# How bisection finds a Fermi level

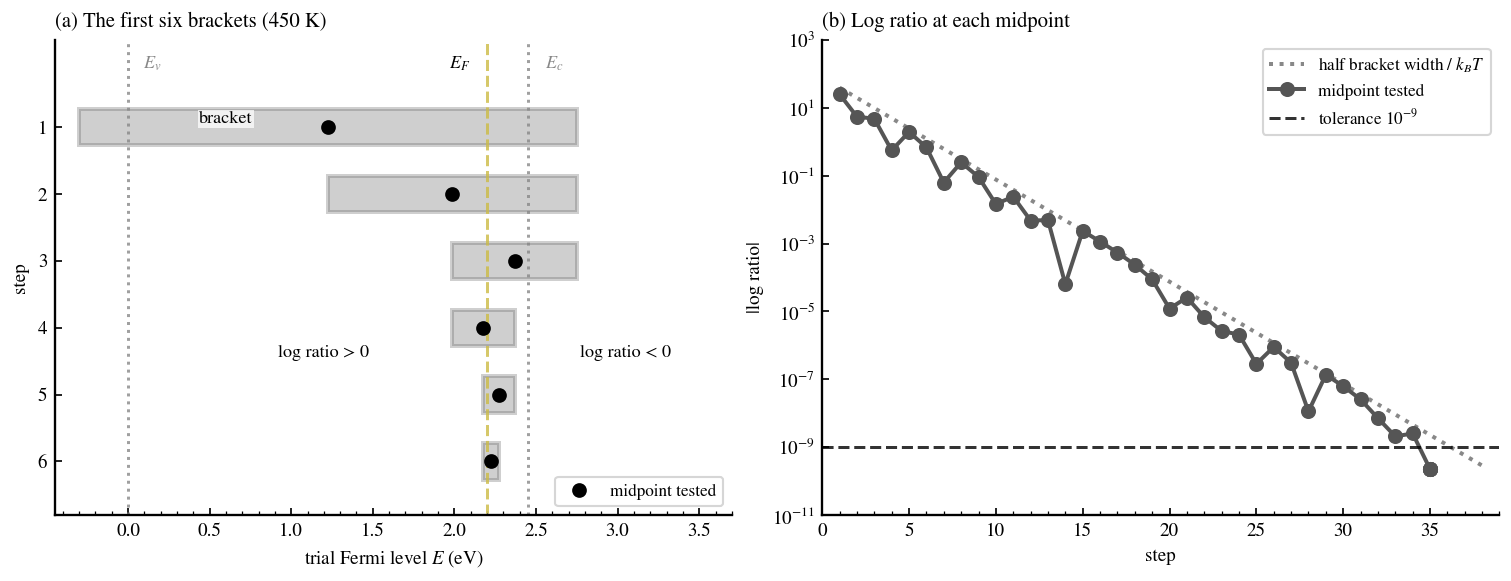

A semiconductor in equilibrium is electrically neutral. In this model of an n-type material with parameters close to those of CdS, holes and ionised donors carry the positive charge, and electrons the negative. The Fermi level $E_F$ is the energy at which the two balance.

**The test.** For a trial level $E$, take the logarithm of positive over negative charge. Raising $E$ adds electrons and removes positive charge, so this log ratio only falls, and it crosses zero once. Its sign tells which side of $E_F$ the trial lies on.

**The halving.** In panel (a), each black dot cuts its grey bar in two. The half containing the dashed line becomes the next bar. Only the sign decides.

**The slope.** Near $E_F$, almost all donors are ionised and holes are negligible, while the electron density grows as $e^{E/k_BT}$. The size of the log ratio is therefore nearly $|E-E_F|/k_BT$: panel (b) plots the midpoint's distance from the answer in thermal units. That distance cannot exceed half the bracket, hence the dotted ceiling, which falls tenfold every $1/\log_{10}2\approx3.3$ steps.

**The dips.** Find the deep dip between steps 10 and 15. That midpoint landed almost on $E_F$, yet the next one is back at the ceiling. The near-hit has become one end of the new bracket, with $E_F$ close beside it, so the new midpoint lies almost half a bracket away. The points hug the dotted line until the bracket has shrunk to about the size of the earlier miss. Follow them to the right to see where they drop away again.

**The settings.** Doubling the starting bracket raises the ceiling by one step's worth. Loosening the tolerance from $10^{-9}$ to $10^{-6}$ saves about $3\times3.3\approx10$ steps. The ceiling guarantees success by step 37; the first marker below the dashed line shows how much sooner a well-placed midpoint ended this run.

Run time: the run behind this needed 0.08 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
